# Does void shape stop mattering at 760 Torr?

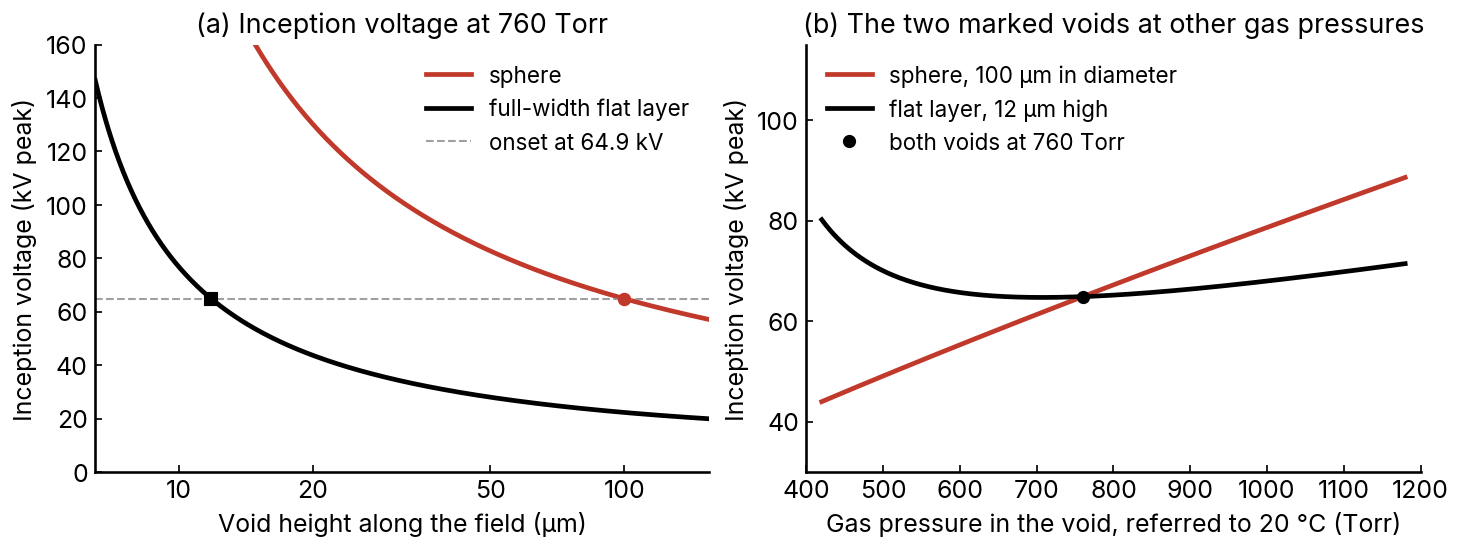

You read the crossing in panel (b) as a sign that a void's shape makes no difference at atmospheric pressure. The crossing has a simpler origin: the two voids have different heights, and those heights were chosen to give the same inception voltage at 760 Torr.

Panel (a) shows what shape does at that pressure. Go up from 20 µm on the horizontal axis and compare the two curves: the sphere needs about three times the voltage of the layer. Now follow the dashed line sideways instead. It meets black at one height and red at another, and those two marked voids are the ones in panel (b).

So the crossing leaves you with a useful question. If a block starts to discharge at 64.9 kV, is the cause a thin flat layer or a much taller sphere? One voltage can't say, but a pressure series can.

## What the two explanations predict

The curves are calculated for air voids in a 10 mm block of relative permittivity 4, between flat electrodes. They combine the field in each void with a simple avalanche rule for breakdown of the gas.

The two voids reach the same onset by different routes. The flat layer concentrates the field strongly, to nearly four times the average, but gives an avalanche little room to grow. The sphere raises the field by only a third, but offers a longer path.

Thinning the gas also has two effects. Electrons gain more energy between collisions, which favours ionization, but they make fewer collisions on the way across. In the sphere, the first effect wins over the whole range drawn. In the layer, the two balance at the bottom of the black curve, and to the left of it the shortage of collisions wins.

In this rule the balance point depends on pressure times height. Read the pressure at the black minimum and scale it by the ratio of heights, 12/100: the sphere's minimum should lie near 85 Torr, far off the left of the plot. The pressure series is therefore a test of *height*. Shape follows once you combine that height with the onset voltage.

## The measurement

Use both ends of panel (b). From 450 to 1180 Torr the red curve nearly doubles, while the black one dips and returns to within 5 kV of where it began.

Measure at 760, 450 and 1180 Torr, all at 20 °C, then return to 760. The last step shows whether the discharges have altered the void. Don't skip either end: a layer can have the same onset at two pressures, one on each side of its minimum, and would then look like a sealed void whose gas never responded to the chamber. With only one minimum, it can't have the same onset at three.

| Onset at 450 Torr | Onset at 1180 Torr | Reading |
|---|---|---|
| about 30% lower | over a third higher | tall void, as for the sphere |
| within about 20% of the start | 10–20% higher | thin void, as for the layer |
| unchanged | unchanged | gas probably sealed in; shape undecided |

A layer that reaches the side of the block can exchange gas with the chamber. A bubble enclosed in epoxy may need a fine vent, much narrower than the bubble itself. Heating is no substitute: in a sealed void of fixed volume it leaves the gas density unchanged, and density is what the horizontal axis really expresses.

Three precautions matter:

- **Supply starting electrons.** With a rough natural rate of 10 per cm³ per second, a 100 µm sphere waits about 190,000 s, or two days, for one electron. A normal voltage ramp would run far past the true onset. Weak X-ray irradiation during the ramp shortens the wait.
- **Use rising voltage and rest between runs.** Charge left on the void walls can keep discharges going below the original onset.
- **Keep the outside quiet.** Pot the electrode edges in solid insulation, or the thinner air around them may discharge first.

## Does the test depend on the uncertain gas data?

The sizes do; the main contrast doesn't. Take first $\gamma$, the number of new electrons released at the wall per ionization, set to 0.01 here. It enters the breakdown rule only through $h/\ln(1+1/\gamma)$, where $h$ is the void height, and your onset at 760 Torr fixes that ratio for each shape. With $\gamma=0.1$, the fitted sphere shrinks from 100 to about 52 µm and the layer from 12 to about 6 µm, yet the curves in panel (b) barely move.

The constant $B$, which sets how steeply ionization depends on field, matters more. Raise it from the figure's 365 to 500 V/(cm Torr), refit the onset, and the layer's 16% rise at 450 Torr becomes an 8% fall. The sphere's fall only grows from 29% to 33%. So rely on how much the onset changes, not on whether the layer's rises at low pressure.

A real flat bubble has a finite width, so its field and its pressure curve lie between those of the sphere and the full-width layer. If your points land there, first run the series on a deliberate flat layer of known height, to pin down the gas data. Then fit the bubble's height, and ask which width gives the observed onset.